# Polarisation potential and non-adiabatic correction from closed channels

## 1. Premises and conventions

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. An electron at $\mathbf r$ moves outside a core. The core consists of a nucleus of charge $Z$, fixed at the origin, and $N$ electrons at $\boldsymbol\rho_i$. Its net charge is $Q=Z-N\ge 0$.

The core Hamiltonian $H_c$ has eigenstates $|n\rangle$ with energies $E_n$, chosen with definite orbital angular momentum and parity. Excitation energies are $\Delta_n=E_n-E_0$. A primed sum runs over all $n\neq0$, the continuum included. The total energy is $E_0+\varepsilon$.

- **P1.** The Hamiltonian is non-relativistic and independent of spin. The spin state of the core is fixed and is not written.
- **P2.** The ground state $|0\rangle$ is an S state without orbital degeneracy. A gap $\Delta_{\min}>0$ separates it from the other core states.
- **P3.** The outer electron stays outside the core. Exchange with the core electrons is dropped, and $r>\rho_i$ is used in every core matrix element.
- **P4.** $\varepsilon<\Delta_{\min}$, so every excited channel is closed. The energy does not lie near a bound level of a closed channel.
- **P5.** The distance $r$ is large: the channel couplings and the rates $p/r$ and $1/r^2$ are small compared with $\Delta_{\min}$, where $p$ is the local momentum of the outer electron. Expansions in these ratios are treated as asymptotic series at fixed orbital angular momentum $l$ of that electron.

The aim is a local potential for the open channel, complete through order $r^{-6}$ at $\varepsilon=0$.

## 2. Coupled equations

Add and subtract $N/r$ in the interaction of the outer electron with the core:

$$H=H_c+h+U,\qquad h=-\tfrac12\nabla^2-\frac Qr,\qquad U=\sum_{i=1}^N\left(\frac1{|\mathbf r-\boldsymbol\rho_i|}-\frac1r\right).$$

By P3 the Legendre expansion of $1/|\mathbf r-\boldsymbol\rho_i|$ in powers of $\rho_i/r$ applies. Its monopole cancels against $1/r$, which leaves

$$U=\sum_{\lambda\ge1}\frac{D_\lambda(\hat{\mathbf r})}{r^{\lambda+1}},\qquad D_\lambda(\hat{\mathbf r})=\sum_i\rho_i^\lambda P_\lambda(\hat{\mathbf r}\cdot\hat{\boldsymbol\rho}_i).\tag{1}$$

The dipole term factorises into a core operator and a function of $\mathbf r$:

$$\frac{D_1}{r^2}=\sum_a d_a u_a,\qquad \mathbf d=\sum_i\boldsymbol\rho_i,\qquad \mathbf u=\frac{\mathbf r}{r^3}.$$

The indices $a,b,c$ are Cartesian. Write $z_{n0}=\langle n|d_z|0\rangle$.

Expand the wave function in core states, $\Psi=\sum_nF_n(\mathbf r)|n\rangle$, and project $(H-E_0-\varepsilon)\Psi=0$ on $\langle n|$. Define

$$K=h-\varepsilon,\qquad U_{nm}(\mathbf r)=\langle n|U|m\rangle .$$

Each $D_\lambda$ is a tensor of rank $\lambda\ge1$ in the core variables. Its mean in an S state vanishes, so $U_{00}=0$. The projections are then

$$KF_0+{\sum_n}'U_{0n}F_n=0,\tag{2}$$

$$(\Delta_n+K)F_n=-U_{n0}F_0-{\sum_m}'U_{nm}F_m\qquad(n\ne0).\tag{3}$$

Equation (2) governs the open channel. Equations (3) govern the closed channels, which $F_0$ drives.

## 3. Solving the closed channels at large distance

The homogeneous equation $(\Delta_n+K)F_n=0$ has solutions that behave as $e^{\pm\kappa_nr}$ times a power of $r$, with $\kappa_n=\sqrt{2(\Delta_n-\varepsilon)}$. By P4, $\kappa_n$ is real and positive. The growing solution is excluded by the boundary condition. The decaying one contributes to no power of $1/r$. The long-range part of $F_n$ is therefore the driven solution.

Put $G_n=(\Delta_n+K)^{-1}$, which exists by P4, and iterate (3):

$$F_n=-G_nU_{n0}F_0+{\sum_m}'G_nU_{nm}G_mU_{m0}F_0-\dots\tag{4}$$

Insertion into (2) gives a single equation, $(K+W)F_0=0$, with

$$W=-{\sum_n}'U_{0n}G_nU_{n0}+{\sum_{n,m}}'U_{0n}G_nU_{nm}G_mU_{m0}-\dots\tag{5}$$

The operator $W$ is non-local because $G_n$ contains the kinetic energy. By P5, expand

$$G_n=\frac1{\Delta_n}-\frac K{\Delta_n^2}+\frac{K^2}{\Delta_n^3}-\dots\tag{6}$$

The first term treats $\mathbf r$ as a fixed parameter and is called adiabatic. The terms with $K^q$, $q\ge1$, are called non-adiabatic.

### Order of each factor $K$

Orders are counted relative to the amplitude of $F_0$. Since $U=O(r^{-2})$, the leading term of $W$ is $O(r^{-4})$, and so is $KF_0$.

At $\varepsilon=0$ and $Q>0$, the function $F_0$ oscillates with local wave number $p=\sqrt{2Q/r}$. At $\varepsilon=0$ and $Q=0$, it behaves as a power of $r$. In both cases a gradient acting on $F_0$ counts as $r^{-1/2}$ or smaller.

To evaluate $K$ on an expression such as $fF_0$ or $f\,\nabla F_0$, commute it to the right until it reaches $F_0$. For a function $f(\mathbf r)$,

$$[K,f]=-\tfrac12(\nabla^2f)-\nabla f\cdot\nabla,\qquad [K,\nabla]=-\frac{Q\,\hat{\mathbf r}}{r^2}.\tag{7}$$

Let $f$ be a power of $r$ times a function of direction. The first commutator either costs $r^{-2}$, or costs $r^{-1}$ and adds a gradient on $F_0$. The second replaces a gradient, of order $r^{-1/2}$, by a factor of order $r^{-2}$. Hence each $K$ in (6) lowers the order by at least $r^{-3/2}$.

### Selection rules

The state $D_\lambda|0\rangle$ has core angular momentum $\lambda$. The operator $G_n$ acts on $\mathbf r$ and leaves the core state unchanged. In the first sum of (5), both factors $U$ must therefore carry the same $\lambda$. In particular the dipole–quadrupole cross term, of nominal order $r^{-5}$, vanishes.

In the second sum of (5), three dipole factors would give order $r^{-6}$. The outer factors require $|n\rangle$ and $|m\rangle$ both to have parity opposite to that of $|0\rangle$. The odd operator $\mathbf d$ does not connect two states of equal parity, so this term vanishes too. The next one has two dipoles and a quadrupole.

The surviving terms have the following orders, or smaller ones.

| Couplings | Power of $K$ | Order |
|---|---|---|
| two dipoles | 0 | $r^{-4}$ |
| two dipoles | 1 | $r^{-11/2}$ |
| two quadrupoles | 0 | $r^{-6}$ |
| two dipoles | 2 | $r^{-7}$ |
| two dipoles, one quadrupole | 0 | $r^{-7}$ |
| two quadrupoles | 1 | $r^{-15/2}$ |
| two octupoles, or four dipoles | 0 | $r^{-8}$ |

The first three rows make up $W$ through order $r^{-6}$.

## 4. Core sums

Define

$$\alpha_\lambda=2{\sum_n}'\frac{|\langle n|D_\lambda(\hat{\mathbf z})|0\rangle|^2}{\Delta_n},\qquad \beta_1={\sum_n}'\frac{|z_{n0}|^2}{\Delta_n^2},\qquad \gamma_1={\sum_n}'\frac{|z_{n0}|^2}{\Delta_n^3}.\tag{8}$$

By second-order perturbation theory, a weak static perturbation $\eta D_\lambda$ shifts the core energy by $-\alpha_\lambda\eta^2/2$. Thus $\alpha_1$ is the static dipole polarisability and $\alpha_2$ the static quadrupole polarisability. All sums in (8) are positive, since $\Delta_n>0$.

For any function $g$, the operator $g(H_c-E_0)$ is invariant under rotations, and so is $|0\rangle$. Two consequences follow. First, the sum defining $\alpha_\lambda$ is unchanged when $\hat{\mathbf z}$ is replaced by $\hat{\mathbf r}$. Second, a dipole sum is an isotropic tensor of rank two:

$${\sum_n}'g(\Delta_n)\langle0|d_a|n\rangle\langle n|d_b|0\rangle=\delta_{ab}{\sum_n}'g(\Delta_n)|z_{n0}|^2.\tag{9}$$

## 5. Adiabatic terms

Take $G_n=1/\Delta_n$ in the first sum of (5) and insert (1). The cross terms vanish by the selection rule, and (8) gives the diagonal ones:

$$W_{\rm ad}=-{\sum_n}'\frac{|U_{n0}|^2}{\Delta_n}=-\frac{\alpha_1}{2r^4}-\frac{\alpha_2}{2r^6}+O(r^{-8}).\tag{10}$$

Both terms are attractive.

## 6. First non-adiabatic term

Take the term $-K/\Delta_n^2$ of (6) between two dipole couplings. The two minus signs cancel, and (9) with $g=\Delta^{-2}$ gives

$$W_{\rm na}=\beta_1\sum_a u_aKu_a .\tag{11}$$

### Reduction of the operator

For a real function $f$, expand the double commutator:

$$[f,[f,K]]=f^2K-2fKf+Kf^2.$$

By (7), the same quantity equals $[f,\nabla f\cdot\nabla]=-|\nabla f|^2$. Equate the two forms and solve for $fKf$:

$$fKf=\tfrac12|\nabla f|^2+\tfrac12\{f^2,K\},\tag{12}$$

where $\{A,B\}=AB+BA$.

Apply this with $f=u_a$. Differentiation of $\mathbf u=\mathbf r/r^3$ gives

$$\partial_bu_a=\frac{\delta_{ab}-3\hat r_a\hat r_b}{r^3},\qquad \sum_a\partial_bu_a\,\partial_cu_a=\frac{\delta_{bc}+3\hat r_b\hat r_c}{r^6}.\tag{13}$$

The trace of the second relation is $\sum_a|\nabla u_a|^2=6/r^6$. Also $\sum_au_a^2=1/r^4$. Summing (12) over $a$ therefore turns (11) into

$$W_{\rm na}=\frac{3\beta_1}{r^6}+\tfrac12\{w,K\},\qquad w=\frac{\beta_1}{r^4}.\tag{14}$$

The first term is a local repulsion. The second contains derivatives and carries the part of order $r^{-11/2}$.

### Removal of the derivative term

Let $V$ be the sum of the two terms of (10) and the local term of (14). The open-channel equation reads

$$\left[K+\tfrac12\{w,K\}+V+O(r^{-7})\right]F_0=0.$$

Now use the identity

$$\left(1+\tfrac w2\right)K\left(1+\tfrac w2\right)=K+\tfrac12\{w,K\}+\tfrac14wKw.$$

Its last term is of order $r^{-8}$ or smaller and joins the remainder. Define

$$\chi=\left(1+\frac{\beta_1}{2r^4}\right)F_0,\tag{15}$$

and multiply the equation from the left by $(1+w/2)^{-1}$. The kinetic part becomes $K\chi$. The potential becomes $V/(1+w/2)^2$, which differs from $V$ by $O(r^{-8})$.

The factor in (15) tends to 1 as $r\to\infty$. Hence $\chi$ and $F_0$ have the same asymptotic form and the same phase shift.

The meaning of $\chi$ follows from (4). To leading order $F_n=-\langle n|\mathbf d|0\rangle\cdot\mathbf u\,F_0/\Delta_n$, and (9) gives

$${\sum_n}'|F_n|^2=\frac{\beta_1}{r^4}|F_0|^2.$$

To first order in $w$, then, $|\chi|^2=|F_0|^2+{\sum_n}'|F_n|^2$. This is the probability density of the outer electron summed over all channels, and $w$ is the share of the closed ones.

## 7. Result

Under P1–P5 and at $\varepsilon=0$, the open channel obeys

$$\left[-\tfrac12\nabla^2-\frac Qr+V(r)+O(r^{-7})\right]\chi=0,$$

$$\boxed{V(r)=-\frac{\alpha_1}{2r^4}-\frac{\alpha_2-6\beta_1}{2r^6}},\qquad \beta_1={\sum_n}'\frac{|z_{n0}|^2}{(E_n-E_0)^2}.\tag{16}$$

Three consequences follow.

- The coefficients are properties of the core and do not depend on $l$.
- The non-adiabatic term has the same power of $r$ as the quadrupole term and the opposite sign. Their sum is repulsive when $6\beta_1>\alpha_2$.
- From $\Delta_n\ge\Delta_{\min}$ and (8), $\beta_1\le\alpha_1/(2\Delta_{\min})$. The ratio of the non-adiabatic term to the magnitude of the dipole term is thus at most $3/(\Delta_{\min}r^2)$, which is small by P5.

## 8. The coefficients for hydrogen

Take $Z=N=1$, so $Q=0$. The ground state is $\psi_0=e^{-\rho}/\sqrt\pi$, and $D_\lambda(\hat{\mathbf z})=\rho^\lambda P_\lambda(\cos\theta)$. Introduce

$$\phi_\lambda={\sum_n}'\frac{|n\rangle\langle n|D_\lambda|0\rangle}{\Delta_n}.$$

By (8) and the orthonormality of the core states,

$$\alpha_\lambda=2\langle\psi_0|D_\lambda|\phi_\lambda\rangle,\qquad \beta_1=\langle\phi_1|\phi_1\rangle.$$

By completeness, $\phi_\lambda$ is the normalisable solution of $(H_c-E_0)\phi_\lambda=D_\lambda\psi_0$ that is orthogonal to $\psi_0$. Write $\phi_\lambda=f_\lambda\psi_0$. Since $\nabla\psi_0=-\hat{\boldsymbol\rho}\,\psi_0$, the equation becomes

$$\left(-\tfrac12\nabla^2+\partial_\rho\right)f_\lambda=\rho^\lambda P_\lambda .$$

The operator on the left maps $\rho^{\lambda+1}P_\lambda$ to $(\lambda+1)(\rho^\lambda-\rho^{\lambda-1})P_\lambda$. It maps $\rho^\lambda P_\lambda$ to $\lambda\rho^{\lambda-1}P_\lambda$. The terms in $\rho^{\lambda-1}$ cancel for

$$f_\lambda=\left(\frac{\rho^{\lambda+1}}{\lambda+1}+\frac{\rho^\lambda}{\lambda}\right)P_\lambda(\cos\theta).$$

The factor $P_\lambda$ ensures orthogonality to $\psi_0$. The angular mean of $P_\lambda^2$ is $1/(2\lambda+1)$, and the radial moments are $\langle\rho^k\rangle=(k+2)!/2^{k+1}$. Therefore

$$\alpha_1=\frac23\left(\frac{\langle\rho^3\rangle}2+\langle\rho^2\rangle\right)=\frac92,\qquad \alpha_2=\frac25\left(\frac{\langle\rho^5\rangle}3+\frac{\langle\rho^4\rangle}2\right)=15,$$

$$\beta_1=\frac13\left(\frac{\langle\rho^4\rangle}4+\langle\rho^3\rangle+\langle\rho^2\rangle\right)=\frac{43}8 .$$

For an electron outside a hydrogen atom, (16) gives

$$V(r)=-\frac9{4r^4}+\frac{69}{8r^6}.$$

The non-adiabatic term outweighs the quadrupole term and reverses the sign of the $r^{-6}$ coefficient.

## 9. Rydberg levels of high angular momentum

Take $Q=1$. The unperturbed states $F$ are normalised eigenfunctions of $h$, with principal quantum number $\nu$ and energy $\varepsilon=-1/(2\nu^2)$. In the classically allowed region $p^2=2(\varepsilon+1/r)<2/r$. The order counting of Section 3 therefore carries over, and (16) applies.

Two further premises are made. The angular momentum is high enough for P3 and P5 to hold from the inner turning point outwards. The level shift is taken to first order in $V$.

Write $L=l(l+1)$ and $m_k=\langle r^{-k}\rangle$. Since $F\propto r^l$ near the origin, $m_k$ converges for $k<2l+3$. Take $l\ge3$, so that all moments up to $m_8$ exist. The shift is

$$\delta E=E_{\rm d}+E_{\rm q}+E_\beta,\qquad E_{\rm d}=-\tfrac12\alpha_1m_4,\quad E_{\rm q}=-\tfrac12\alpha_2m_6,\quad E_\beta=3\beta_1m_6.\tag{17}$$

The same shift follows directly from (10) and (14), because $KF=0$ makes the mean of $\{w,K\}$ vanish.

The moments follow from the hydrogenic value of $m_2$ and from Kramers' relation, which holds for $1\le k<2l+1$:

$$m_2=\frac1{\nu^3(l+\frac12)},\qquad m_{k+2}=\frac{4\left[(2k-1)m_{k+1}-(k-1)m_k/\nu^2\right]}{k\left[(2l+1)^2-k^2\right]}.\tag{18}$$

The case $k=1$ gives $m_3=m_2/L$, and $k=2,\dots,6$ give $m_4,\dots,m_8$ in turn.

Dividing (17) by $m_4$ gives

$$\frac{\delta E}{m_4}=-\frac{\alpha_1}2-\frac{\alpha_2-6\beta_1}2\,\frac{m_6}{m_4}.\tag{19}$$

This is a straight line in $m_6/m_4$. Its intercept fixes $\alpha_1$. Its slope fixes the combination $\alpha_2-6\beta_1$, so the shifts (17) do not separate $\alpha_2$ from $\beta_1$.

### The next term of the non-adiabatic series

The term $K^2/\Delta_n^3$ of (6), taken between two dipole couplings, is $-\gamma_1\sum_au_aK^2u_a$ by (9). Call its mean value $E_\gamma$, and choose $F$ real. For $l\ge3$ the surface terms at the origin vanish in the partial integrations below.

Each $u_a$ is harmonic for $r>0$, and $KF=0$. Hence (7) gives $Ku_aF=-\nabla u_a\cdot\nabla F$. Let one factor $K$ act to each side and use (13):

$$E_\gamma=-\gamma_1\int\frac{|\nabla F|^2+3(\partial_rF)^2}{r^6}\,d^3r .$$

This is negative. The numerator equals $4|\nabla F|^2-3|\nabla_\perp F|^2$, where $\nabla_\perp$ is the angular part of the gradient. The angular part integrates to

$$\int r^{-6}|\nabla_\perp F|^2\,d^3r=L\,m_8.$$

For the full gradient, the Schrödinger equation gives $|\nabla F|^2=\tfrac12\nabla^2(F^2)+2(\varepsilon+1/r)F^2$. Integrate the Laplacian by parts, with $\nabla^2r^{-6}=30\,r^{-8}$:

$$\int r^{-6}|\nabla F|^2\,d^3r=2\varepsilon m_6+2m_7+15m_8 .$$

Combining the two integrals,

$$E_\gamma=-\gamma_1\left[8\varepsilon m_6+8m_7+(60-3L)m_8\right].\tag{20}$$

The part containing $m_6$ is proportional to $\varepsilon$. It vanishes at threshold, in agreement with the order $r^{-7}$ assigned to this term in Section 3.

## 10. Numerical illustration: model alkali atoms

Two model atoms, A and B, stand in for Na and Cs. Each has one electron outside a closed-shell core with $Q=1$. All core parameters are assumed, and the results belong to the models.

In each model the lowest excitation energy $\Delta$ is assumed to carry all the dipole strength. Then (8) gives

$$\beta_1=\frac{\alpha_1}{2\Delta},\qquad \gamma_1=\frac{\alpha_1}{2\Delta^2}.$$

In atomic units:

| Model | $\alpha_1$ (assumed) | $\alpha_2$ (assumed) | $\Delta$ (assumed) | $\beta_1$ | $\gamma_1$ | $\alpha_2-6\beta_1$ |
|---|---|---|---|---|---|---|
| A | 1 | 1.5 | 1.5 | 0.333 | 0.222 | −0.500 |
| B | 15 | 80 | 0.75 | 10 | 13.3 | 20 |

Take the levels with principal quantum number 15 and $l=5,6,7$. The inner turning point solves $\varepsilon=-1/r+L/(2r^2)$:

$$r_-=\nu^2\left(1-\sqrt{1-L/\nu^2}\right).$$

For $l=5$ it lies at 15.5 bohr, and the local momentum there is $p=\sqrt L/r_-$. The ratio $p/(r_-\Delta)$ of P5 is 0.015 for A and 0.030 for B. The closed-channel amplitude $\sqrt w=\sqrt{\beta_1}/r_-^2$ is 0.0024 for A and 0.013 for B. All four numbers are below one twentieth.

Equations (17), (18) and (20) give the following energies, divided by Planck's constant and expressed in MHz. The total $\delta E$ is that of (17) and does not include $E_\gamma$.

| Model | $l$ | $E_{\rm d}$ | $E_{\rm q}$ | $E_\beta$ | $\delta E$ | $E_\gamma$ |
|---|---|---|---|---|---|---|
| A | 5 | -289.49 | −1.61 | 2.14 | -288.96 | −0.18 |
| A | 6 | -121.76 | −0.314 | 0.419 | -121.66 | −0.018 |
| A | 7 | -57.78 | −0.0777 | 0.104 | -57.76 | −0.0027 |
| B | 5 | -4342.4 | −85.6 | 64.2 | -4363.8 | −11 |
| B | 6 | -1826.4 | −16.8 | 12.6 | -1830.6 | −1.1 |
| B | 7 | -866.7 | −4.14 | 3.11 | -867.8 | −0.16 |

In every row $|E_\gamma|$ is below one fifth of $E_\beta$, and in each model this ratio falls as $l$ rises from 5 to 7.

The interval between $l=5$ and $l=6$ is 167.3 MHz in A and 2533 MHz in B. Omitting $E_\beta$ would enlarge it by 1.7 MHz and 52 MHz respectively.

The ratio $E_\beta/|E_{\rm q}|=6\beta_1/\alpha_2$ is independent of $\nu$ and $l$. It equals 1.33 in A, where the net $r^{-6}$ term is repulsive, and 0.750 in B, where it is attractive. Reading the slope of (19) with the adiabatic potential (10) alone would give model B a quadrupole polarisability of 20 in place of 80. For model A it would give −0.500 in place of 1.5, a negative value that (8) excludes.

The plot below shows the line (19) for both models in the form $\delta E/E_{\rm d}-1$ against $m_6/m_4$, with the levels $l=5,6,7$ at $\nu=15$ marked from right to left. The slope is $(\alpha_2-6\beta_1)/\alpha_1$, whereas the adiabatic potential (10) alone would give $\alpha_2/\alpha_1$. The non-adiabatic term lowers the slope from 5.33 to 1.33 in B and reverses its sign in A, from 1.5 to −0.50, all in atomic units.

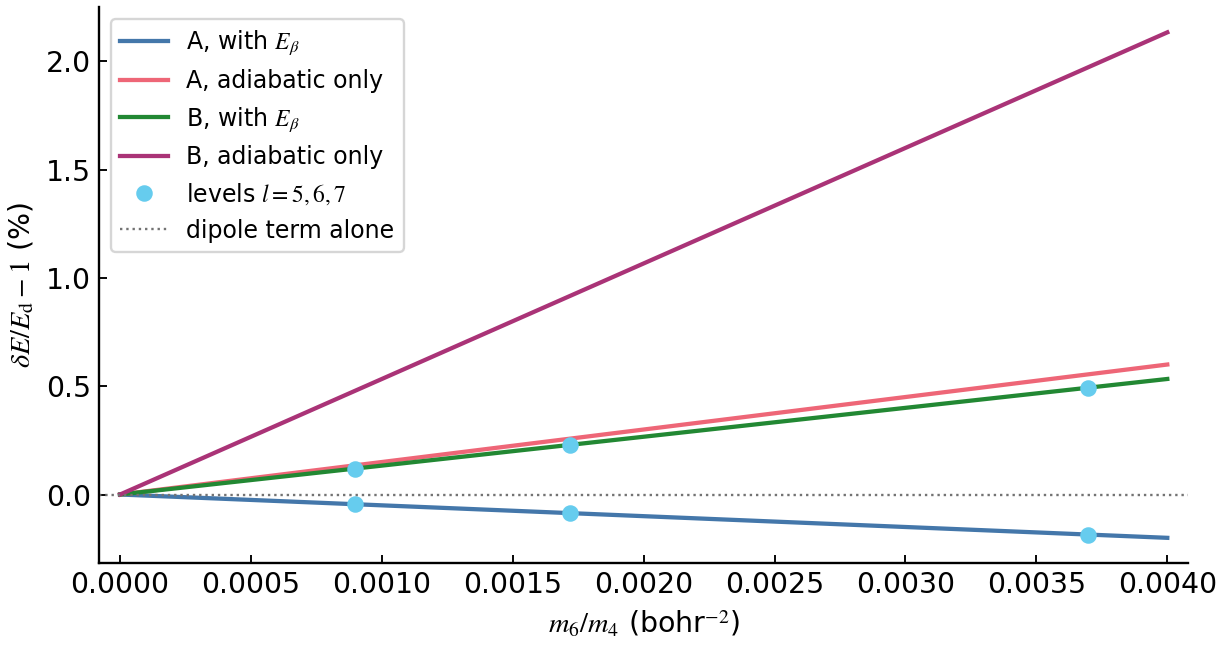

